## Appendix: Photon sidebands of an oscillating tunnel barrier and the traversal time

### 1. Statement and conventions

An electron of mass $m$ moves along $x$ in the potential

$$
V(x,t)=\begin{cases}V_0+V_1\cos\omega t, & 0<x<d,\\ 0, & \text{otherwise,}\end{cases}
$$

and arrives from the left as $e^{ikx-iEt/\hbar}$ with $0<E<V_0$ and $\omega>0$. Energies are measured from the band bottom of the electrodes. Write $\varphi=V_0-E$ for the barrier height seen by the electron and $E_n=E+n\hbar\omega$ for the sideband energies. The wave numbers are

$$
k_n=\frac{\sqrt{2mE_n}}{\hbar},\qquad \kappa_n=\frac{\sqrt{2m(V_0-E_n)}}{\hbar},\qquad k=k_0,\quad \kappa=\kappa_0 .
$$

The wave function is expanded as $\psi(x,t)=\sum_n\psi_n(x)\,e^{-iE_nt/\hbar}$, so that $n=+1$ denotes absorption of one quantum $\hbar\omega$ and $n=-1$ emission. The transmitted amplitude is taken at the exit face, $t_n=\psi_n(d)$. The transmitted flux in channel $n$ divided by the incident flux is $T_n=(k_n/k)|t_n|^2$, and $T_\pm$ stands for $T_{\pm1}$. $T$ is the transmission probability of the static barrier, $V_1=0$.

Two parameters carry the result:

$$
\tau=\frac{md}{\hbar\kappa},\qquad \alpha=\frac{V_1}{\hbar\omega}.
$$

To leading order in $V_1$, and then in the opaque limit $\kappa d\to\infty$ at fixed $\omega\tau$ and fixed $E/\varphi$,

$$
\boxed{\;T_\pm=T\left(\frac{V_1}{2\hbar\omega}\right)^2\left(e^{\pm\omega\tau}-1\right)^2,\qquad \frac{T_+-T_-}{T_++T_-}=\tanh\omega\tau\;}
\tag{1}
$$

The limit also fixes the size of the quantum. From $\varphi=\hbar^2\kappa^2/2m$ it follows that

$$
\varepsilon\equiv\frac{\hbar\omega}{\varphi}=\frac{2\omega\tau}{\kappa d},
\tag{2}
$$

so $\hbar\omega/\varphi$ and $\hbar\omega/E$ tend to zero together with $1/\kappa d$.

The second part of (1) follows from the first by algebra. With $z=\omega\tau$,

$$
(e^{z}-1)^2-(e^{-z}-1)^2=4\sinh z\,(\cosh z-1),
$$

$$
(e^{z}-1)^2+(e^{-z}-1)^2=4\cosh z\,(\cosh z-1),
$$

and the quotient is $\tanh z$. The two derivations below therefore aim at the first part.

### 2. First derivation: matching the sidebands at the two faces

**The static wave.** At zeroth order in $V_1$ the wave inside the barrier is

$$
\psi_0(x)=A\left[e^{-\kappa x}+\rho\,e^{\kappa(x-2d)}\right],\qquad A=\frac{2k}{k+i\kappa},\qquad \rho=\frac{\kappa+ik}{\kappa-ik}.
$$

The value of $\rho$ follows from $\psi_0'(d)=ik\psi_0(d)$. The value of $A$ follows from $\psi_0'(0)+ik\psi_0(0)=2ik$, where the returning wave, smaller by $e^{-2\kappa d}$, has been dropped. At the exit face

$$
t_0=A\,e^{-\kappa d}\,\frac{2\kappa}{\kappa-ik},\qquad T=|t_0|^2=\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}\,e^{-2\kappa d}.
\tag{3}
$$

**The sideband equation.** Since $\cos\omega t=\tfrac12(e^{i\omega t}+e^{-i\omega t})$, the first-order waves $n=\pm1$ obey, inside the barrier,

$$
-\frac{\hbar^2}{2m}\psi_n''+(V_0-E_n)\psi_n=-\frac{V_1}{2}\psi_0 .
$$

Insert $\psi_n=C\psi_0$. The left side becomes $(E-E_n)C\psi_0=-n\hbar\omega\,C\psi_0$, so $C=V_1/(2n\hbar\omega)=n\alpha/2$ for $n=\pm1$. The general solution is

$$
\psi_n(x)=\frac{n\alpha}{2}\psi_0(x)+c_n e^{-\kappa_nx}+b_n e^{\kappa_n(x-d)} .
$$

**Entrance face.** On the left, sideband $n$ contains an outgoing wave $e^{-ik_nx}$ and no incoming one, so $\psi_n'(0)+ik_n\psi_n(0)=0$. The term in $b_n$ reaches $x=0$ after a second decay across the barrier and is dropped, as was done for the static wave. Then

$$
c_n=-\frac{n\alpha}{2}\,A\,\frac{\kappa-ik_n}{\kappa_n-ik_n}.
$$

**Exit face.** On the right the wave is $t_ne^{ik_n(x-d)}$, so $\psi_n'(d)=ik_n\psi_n(d)$. With $\psi_0'(d)=ikt_0$ this reads

$$
b_n(\kappa_n-ik_n)=c_ne^{-\kappa_nd}(\kappa_n+ik_n)-\frac{n\alpha}{2}\,i(k-k_n)\,t_0 .
$$

Substitute $b_n$ into $t_n=\tfrac{n\alpha}{2}t_0+c_ne^{-\kappa_nd}+b_n$:

$$
t_n=\frac{n\alpha}{2}\,t_0\,\frac{\kappa_n-ik}{\kappa_n-ik_n}+c_ne^{-\kappa_nd}\,\frac{2\kappa_n}{\kappa_n-ik_n}.
$$

Now insert $c_n$ and eliminate $A$ through (3), $A=t_0e^{\kappa d}(\kappa-ik)/2\kappa$:

$$
\frac{t_n}{t_0}=\frac{n\alpha}{2}\left[\frac{\kappa_n-ik}{\kappa_n-ik_n}-\frac{\kappa_n}{\kappa}\,\frac{(\kappa-ik)(\kappa-ik_n)}{(\kappa_n-ik_n)^2}\,e^{(\kappa-\kappa_n)d}\right].
\tag{4}
$$

This expression holds at first order in $V_1$ for $\hbar\omega<E$ and $\hbar\omega<\varphi$, up to terms with two further decays across the barrier.

**The limit.** By (2), $\kappa_n=\kappa\sqrt{1-n\varepsilon}$ and $k_n=k\sqrt{1+n\varepsilon\varphi/E}$. As $\kappa d\to\infty$ at fixed $\omega\tau$, both ratios $\kappa_n/\kappa$ and $k_n/k$ tend to 1, and so do the two algebraic factors in (4). The exponent does not vanish, because the small difference of the decay constants is multiplied by the large thickness:

$$
(\kappa-\kappa_n)d=\kappa d\left(\frac{n\varepsilon}{2}+\frac{\varepsilon^2}{8}+\dots\right)=n\omega\tau+\frac{(\omega\tau)^2}{2\kappa d}+\dots\;\longrightarrow\; n\omega\tau .
$$

Hence

$$
\frac{t_\pm}{t_0}\longrightarrow\mp\frac{\alpha}{2}\left(e^{\pm\omega\tau}-1\right).
\tag{5}
$$

Squaring, with $k_n/k\to1$, gives (1). The two terms have distinct origins. The 1 comes from the static wave, which decays with $\kappa$ and is modulated in place. The exponential comes from the free sideband wave created at the entrance, which decays with $\kappa_n$.

### 3. Second derivation: an envelope carried along imaginary time

**Envelope equation.** This route works in the time domain and does not expand in $V_1$. Write the decaying part of the wave in the barrier as $e^{-\kappa x-iEt/\hbar}u(x,t)$. The time-dependent Schrödinger equation becomes

$$
i\hbar\,\partial_tu=\frac{\hbar^2\kappa}{m}\,\partial_xu-\frac{\hbar^2}{2m}\,\partial_x^2u+V_1\cos(\omega t)\,u .
$$

Measure depth by the variable $s=mx/\hbar\kappa$, which has the dimension of time and runs from 0 to $\tau$:

$$
i\,\partial_tu=\partial_su+\frac{V_1}{\hbar}\cos(\omega t)\,u-\frac{\tau}{2\kappa d}\,\partial_s^2u .
$$

At fixed $\omega\tau$ and $\alpha$ the envelope varies on the scale $s\sim\tau$, so the last term is smaller than $\partial_su$ by a factor of order $1/\kappa d$. The leading equation is of first order in both variables.

**Condition at the entrance.** Let $u_n$ be the coefficient of $e^{-in\omega t}$ in $u$. The incident wave occupies $n=0$ alone, so

$$
\psi_n'(0)+ik_n\psi_n(0)=2ik\,\delta_{n0}.
$$

Here $\psi_n'(0)=-\kappa u_n+\partial_xu_n$, where the gradient is of relative order $1/\kappa d$, as is $k_n-k$. At leading order $(ik-\kappa)u_n(0)=2ik\,\delta_{n0}$. The envelope thus enters the barrier with the constant value $u(0,t)=A$.

**Solution.** Put $u=A\,e^{-w}$. The envelope equation turns into

$$
\partial_sw-i\,\partial_tw=\frac{V_1}{\hbar}\cos\omega t,\qquad w(0,t)=0 .
$$

Its solution collects the drive at complex times:

$$
w(s,t)=\frac{V_1}{\hbar}\int_0^s\cos\left[\omega(t+is')\right]ds' .
$$

To verify this, note that $\partial_t$ acts on the integrand as $-i\,\partial_{s'}$. Therefore $-i\partial_tw=-(V_1/\hbar)\{\cos[\omega(t+is)]-\cos\omega t\}$, while $\partial_sw=(V_1/\hbar)\cos[\omega(t+is)]$, and the sum is the required source. Performing the integral up to $s=\tau$ gives

$$
w(\tau,t)=\frac{\alpha}{2}\left[(e^{\omega\tau}-1)\,e^{-i\omega t}+(1-e^{-\omega\tau})\,e^{i\omega t}\right].
\tag{6}
$$

**Condition at the exit.** At $x=d$ a second wave $e^{\kappa(x-2d)-iEt/\hbar}v(x,t)$ is reflected back into the barrier. At leading order the condition $\psi_n'(d)=ik_n\psi_n(d)$ becomes $\kappa(v_n-u_n)=ik(u_n+v_n)$. Hence $v_n=\rho u_n$ and

$$
t_n=e^{-\kappa d}\,\frac{2\kappa}{\kappa-ik}\,u_n(d).
$$

The face multiplies every harmonic by the same factor. The reflected wave returns to the entrance with the factor $e^{-2\kappa d}$ and leaves the entrance condition unchanged at leading order. The transmitted wave is thus the static one multiplied by $e^{-w(\tau,t)}$.

**Sidebands.** To first order in $V_1$, $e^{-w}\simeq1-w$. Reading the coefficients of $e^{\mp i\omega t}$ from (6) gives $t_+/t_0=-\tfrac{\alpha}{2}(e^{\omega\tau}-1)$ and $t_-/t_0=-\tfrac{\alpha}{2}(1-e^{-\omega\tau})$. These agree with (5) in sign as well as in size, and (1) follows again.

**Stronger drive.** The factor $e^{-w}$ can also be expanded in full. The generating function $e^{(y/2)(q+1/q)}=\sum_nI_n(y)q^n$ of the modified Bessel functions, with $y=2\alpha\sinh(\omega\tau/2)$ and $q=-e^{\omega\tau/2}e^{-i\omega t}$, gives for each fixed $n$

$$
\frac{T_n}{T}=e^{n\omega\tau}\,I_n^2\!\left(2\alpha\sinh\frac{\omega\tau}{2}\right).
\tag{7}
$$

Because $I_{-n}=I_n$ for integer $n$, the ratio $T_+/T_-=e^{2\omega\tau}$ holds at any fixed $\alpha>0$ at leading order in $1/\kappa d$. The asymmetry $\tanh\omega\tau$ does not require a weak drive, whereas the separate intensities in (1) do. From $I_1(y)=\tfrac y2(1+\tfrac{y^2}{8}+\dots)$, the first relative correction to each of them is $\alpha^2\sinh^2(\omega\tau/2)$.

### 4. What the sidebands say about time

For $\omega\tau\to0$, (1) gives $T_\pm\to T(V_1\tau/2\hbar)^2$. The two sidebands are then equal, and their strength relative to $T$ is set by $V_1\tau/\hbar$, which by (6) is the amplitude of the modulation $w(\tau,t)$ of the decay exponent. For $\omega\tau\gg1$, with the drive weak enough that $\alpha\sinh(\omega\tau/2)\ll1$, (1) gives $T_-/T\approx\alpha^2/4$ and $T_+/T\approx(\alpha^2/4)e^{2\omega\tau}$. The change between the two regimes is governed by $\omega\tau$. In this sense $\tau$ is the traversal time, and it is read from the sidebands as

$$
\tau=\frac{1}{2\omega}\ln\frac{T_+}{T_-}.
\tag{8}
$$

### 5. A model Al/Al₂O₃/Al junction

The work function of the Al (100) face is 4.31 eV (compiled value, Richard Tran 2019). The model aligns the vacuum levels of metal and oxide without an interface dipole and takes an assumed oxide electron affinity of 2 eV. For an electron at the Fermi level this gives $\varphi=$ 2.31 eV. The kinetic energy along $x$ is an assumed 10 eV, and the free-electron mass is assumed in all three layers. The oxide is 2 nm thick. Its barrier is modulated uniformly with $V_1=$ 20 meV at $\hbar\omega=$ 0.2 eV, and the electrodes are not modulated.

These inputs give $\kappa=$ 7.79 nm⁻¹, $\kappa d=$ 15.6, $\tau=$ 2.22 fs, $\omega\tau=$ 0.674 and $\alpha=$ 0.100. The static transmission from (3) is $T=$ 7.25 × 10⁻¹⁴. The weak-drive correction $\alpha^2\sinh^2(\omega\tau/2)$ equals 0.00118.

The table compares the limit (1) with the finite-thickness amplitude (4), for which $T_n/T=(k_n/k)|t_n/t_0|^2$. The last line applies (8) to each column.

| Quantity | Limit, Eq. (1) | Finite thickness, Eq. (4) |
|---|---|---|
| $T_+/T$ | 0.00232 | 0.00218 |
| $T_-/T$ | 6.01 × 10⁻⁴ | 5.57 × 10⁻⁴ |
| $(T_+-T_-)/(T_++T_-)$ | 0.588 | 0.593 |
| $\tau$ from the sideband ratio (fs) | 2.22 | 2.25 |

In this model the time inferred at finite thickness differs from $md/\hbar\kappa$ by 1.19 percent. The corresponding difference in $T_+$ is 5.86 percent, so the ratio of the sidebands determines $\tau$ more closely than the strength of the upper sideband determines its own limiting value.

The plot below shows both sideband strengths against the modulation quantum $\hbar\omega$, from (1) and from (4), with $V_1=$ 20 meV, the oxide thickness of 2 nm and the electron energy held fixed. The sidebands nearly coincide at small $\hbar\omega$ and separate strongly around $\omega\tau=1$, which lies at $\hbar\omega=$ 0.297 eV. Towards the right end the finite-thickness result for $T_+$ rises clearly above its limit, while the two curves for $T_-$ stay close together.

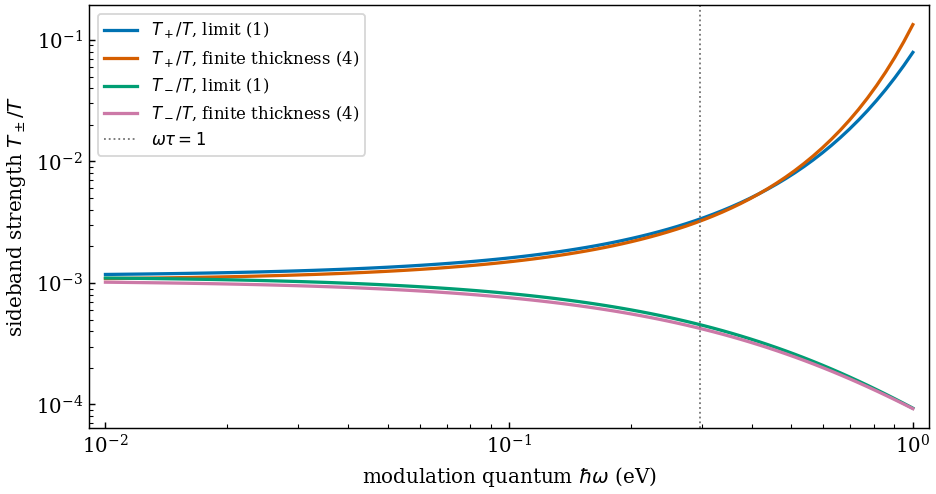

### 6. What each route assumes

Both routes assume coherent one-electron motion in one dimension, one mass throughout, a rectangular barrier, and a modulation that is uniform inside the barrier and absent outside it. Both drop waves that have crossed the barrier twice more than the transmitted wave.

- **Matching** assumes first order in $V_1$ from the start. Up to Eq. (4) it needs $\hbar\omega<E$ and $\hbar\omega<\varphi$, but no expansion in $\hbar\omega$. The limit $\kappa d\to\infty$ at fixed $\omega\tau$ and $E/\varphi$ enters in the last step.
- **The envelope** assumes that limit from the start, since it discards $\partial_s^2u$ and the energy dependence of the faces. It holds $\alpha$ fixed and keeps all orders in it up to Eq. (7). The condition of weak drive enters in the last step, and for the separate intensities alone.